Dear colleague,

The storage time of your rectifier depends on the lifetime $\tau$ and on one current ratio, $r=I_R/I_F$. Both currents are magnitudes. I take a planar p$^+$n diode with a semi-infinite n base, low injection, uniform $\tau$ and hole diffusivity $D$, and all junction current carried by hole diffusion at the base edge $x=0$. Junction charging current is neglected, and the edge stays fixed. After steady forward current $I_F$, the circuit imposes constant reverse current $I_R$ from $t=0$. Storage ends at $t_s$, when the junction voltage reaches zero, that is, when the excess hole density at $x=0$ vanishes.

\section*{Dimensional analysis}

The quantities $t_s,\tau,I_F,I_R,D$, area $A$ and elementary charge $q$ involve three dimensions: time, length and charge. They form four groups,
\begin{equation}
\frac{t_s}{\tau},\qquad r=\frac{I_R}{I_F},\qquad \frac{A}{D\tau},\qquad \frac{I_F\tau}{q}.
\end{equation}
The equations remove the last two. With $L=\sqrt{D\tau}$, $x=L\xi$, $t=\tau\theta$ and excess density $p_0w$, where $p_0=I_FL/(qAD)$, they become
\begin{equation}
w_\theta=w_{\xi\xi}-w,\qquad w(\xi,0)=e^{-\xi},\qquad w_\xi(0,\theta)=r,
\label{scaled}
\end{equation}
with $w\to0$ at large $\xi$. Hence $s=t_s/\tau$ is a function of $r$ alone.

To find it, note that a unit amount injected at $\xi=0$ spreads as
\begin{equation}
G(\xi,\theta)=\frac{e^{-\theta-\xi^2/(4\theta)}}{\sqrt{\pi\theta}},\qquad \int_0^\infty G\,d\xi=e^{-\theta}.
\end{equation}
Switching subtracts a constant flux $1+r$ from the steady forward solution, so
\begin{equation}
w(0,\theta)=1-(1+r)\int_0^\theta\frac{e^{-y}}{\sqrt{\pi y}}\,dy
=1-(1+r)\,\mathrm{erf}\sqrt{\theta}.
\end{equation}
This decreases with $\theta$ and has one zero:
\begin{equation}
\mathrm{erf}\sqrt{s}=\frac{1}{1+r}=\frac{I_F}{I_F+I_R}.
\label{main}
\end{equation}

\section*{Large reverse current, or small forward current}

Put $\epsilon=1/(1+r)$. For $r\gg1$, inverting $\mathrm{erf}\,z=(2/\sqrt\pi)(z-z^3/3+\cdots)$ gives
\begin{equation}
s=\frac{\pi}{4}\epsilon^2\left[1+\frac{\pi}{6}\epsilon^2+O(\epsilon^4)\right]
=\frac{\pi}{4r^2}\left[1-\frac{2}{r}+O(r^{-2})\right].
\label{fast}
\end{equation}
At fixed $\tau$, $t_s$ therefore scales as $I_F^2/I_R^2$.

The base is not empty at this moment. Integrating the density over $\xi$ gives the fraction of the initial charge that remains,
\begin{equation}
\frac{Q(t_s)}{I_F\tau}=(1+r)e^{-s}-r,
\label{charge}
\end{equation}
which tends to $1-\pi/(4r)$ for large $r$. The edge empties while most of the charge is still deeper in the base.

\section*{Small reverse current, or large forward current}

For $r\ll1$, write $\Lambda=\ln(1+1/r)$. Equation (\ref{main}) then reads $\mathrm{erfc}\sqrt s=e^{-\Lambda}$. The large-argument expansion of erfc gives
\begin{equation}
s+\tfrac12\ln(\pi s)=\Lambda-\frac{1}{2s}+O(s^{-2}).
\end{equation}
Without the $1/(2s)$ term, the solution is
\begin{equation}
s_0=\tfrac12 W\!\left(\frac{2}{\pi}e^{2\Lambda}\right)
=\Lambda-\tfrac12\ln(\pi\Lambda)+O\!\left(\frac{\ln\Lambda}{\Lambda}\right),
\end{equation}
where $W$ is the principal Lambert function, defined by $We^W$ equal to its argument. Linearising about $s_0$ restores the first correction:
\begin{equation}
s=s_0-\frac{1}{2s_0+1}+O(s_0^{-2}).
\label{slow}
\end{equation}
The storage time now grows logarithmically with $I_F/I_R$.

\section*{Lifetime, diffusivity and area}

What is held fixed matters here. At fixed currents, $t_s$ is proportional to $\tau$ for every $r$, and $D$ and $A$ drop out. At fixed initial edge density $p_0$ and fixed $I_R$, the forward current changes with $\tau$. Define
\begin{equation}
T=\frac{(qAp_0)^2D}{I_R^2},\qquad r=\sqrt{\tau/T}.
\end{equation}
Equation (\ref{fast}) then gives, for $\tau\gg T$,
\begin{equation}
t_s=\frac{\pi}{4}T\left[1-2\sqrt{T/\tau}+O(T/\tau)\right].
\end{equation}
The lifetime drops out of the leading term, which scales as $A^2D$. For $\tau\ll T$, $t_s=\tau s$ with $s$ from (\ref{slow}), so $D$ and $A$ enter through a logarithm.

\section*{Crossovers}

The condition $t_s=\tau$ gives a central crossover at
\begin{equation}
r_1=\frac{1}{\mathrm{erf}(1)}-1,
\end{equation}
or $r_1=$ 0.187. At fixed $I_R$ this is $I_F=I_R/r_1$; at fixed $I_F$ it is $I_R=r_1I_F$; at fixed $p_0$ and $I_R$ it is $\tau=r_1^2T$.

For the edges of the two regimes, I require the first correction to be $1/10$ of the leading term. In (\ref{fast}), written in $\epsilon$, this gives $r_+=\sqrt{5\pi/3}-1$. In (\ref{slow}) it gives $s_0=2$ and $r_-=1/(e^2\sqrt{2\pi}-1)$. The crossover band thus runs from $r_-=$ 0.0571 to $r_+=$ 1.29.

The exact storage time stays close to $s_0$ at small $r$ and to $\pi\epsilon^2/4$ at large $r$, passing from one to the other between the marked edges $r_-$ and $r_+$. The curves show $s=t_s/\tau$ from (\ref{main}) and the leading terms of (\ref{slow}) and (\ref{fast}) against $r$, on logarithmic axes; no other parameter enters.

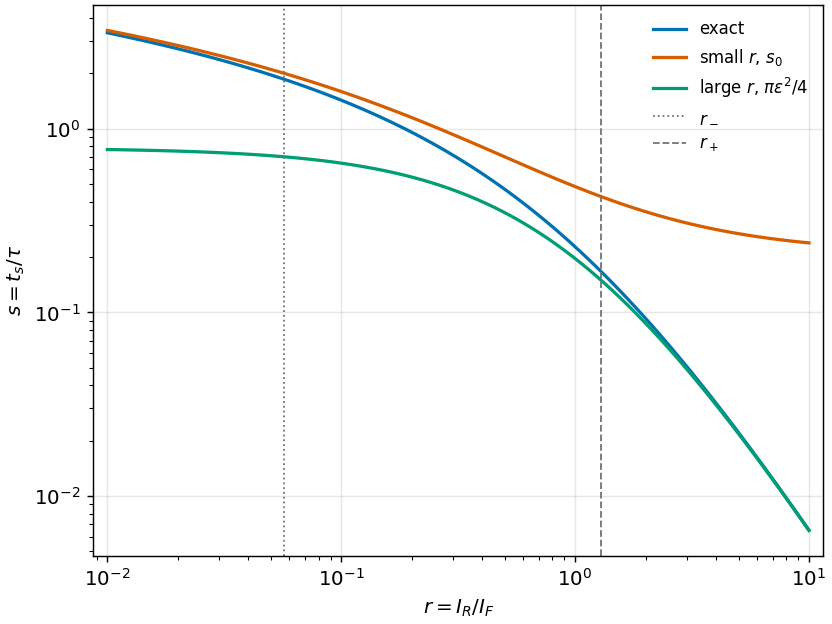

The local exponent follows by differentiating (\ref{main}):
\begin{equation}
m=-\frac{d\ln s}{d\ln r}=\frac{r}{(1+r)^2}\sqrt{\frac{\pi}{s}}\,e^s.
\end{equation}
It tends to $2$ for large $r$ and to $1/s$ for small $r$. For a lifetime extracted as $\tau=t_s/s(r)$, small errors obey
\begin{equation}
\frac{\delta\tau}{\tau}=\frac{\delta t_s}{t_s}+m\frac{\delta r}{r}.
\end{equation}

\section*{Numbers for your rectifier}

I use a model silicon rectifier without added lifetime-controlling dopants, represented by an assumed lifetime of 10 $\mu$s. The currents are $I_F=$ 10 mA and $I_R=$ 1 mA, so $r=$ 0.1. Equation (\ref{main}) gives $s=$ 1.43 and
\begin{equation}
t_s=s\tau,
\end{equation}
which is 14.3 $\mu$s in this model. The ratio lies below $r_1$, so storage outlasts the lifetime, but it also lies inside the crossover band. The approximations show this:

\begin{center}
\begin{tabular}{lcc}
Expansion of $s$ & leading term & with first correction\\
\hline
small $r$, Eq.~(\ref{slow}) & 1.59 & 1.35\\
large $r$, Eq.~(\ref{fast}) in $\epsilon$ & 0.649 & 0.930
\end{tabular}
\end{center}

The small-$r$ pair brackets the root; both large-$r$ values fall below it. For this ratio, use (\ref{main}) itself.

From (\ref{charge}), 16.3 \% of the initial charge remains at $t_s$. The exponent is $m=$ 0.512, so a ratio reading that is 5 \% too high raises the extracted lifetime by 2.6 \% to first order.

To check the injection premise, I assume $D=$ 10 cm$^2$/s, an area of 1 cm$^2$ and a base doping of 10¹⁵ cm$^{-3}$. Then $L=$ 100 $\mu$m and $p_0=$ 6.24 × 10¹³ cm$^{-3}$, which is below one tenth of the doping. Reverse extraction lowers the density everywhere, so the bound holds throughout storage. With this $p_0$ and $I_R$ held fixed, $T=$ 1000 $\mu$s, and the lifetime crossover $r_1^2T$ is 34.8 $\mu$s. The assumed lifetime lies below it, on the side where $t_s>\tau$.

Yours sincerely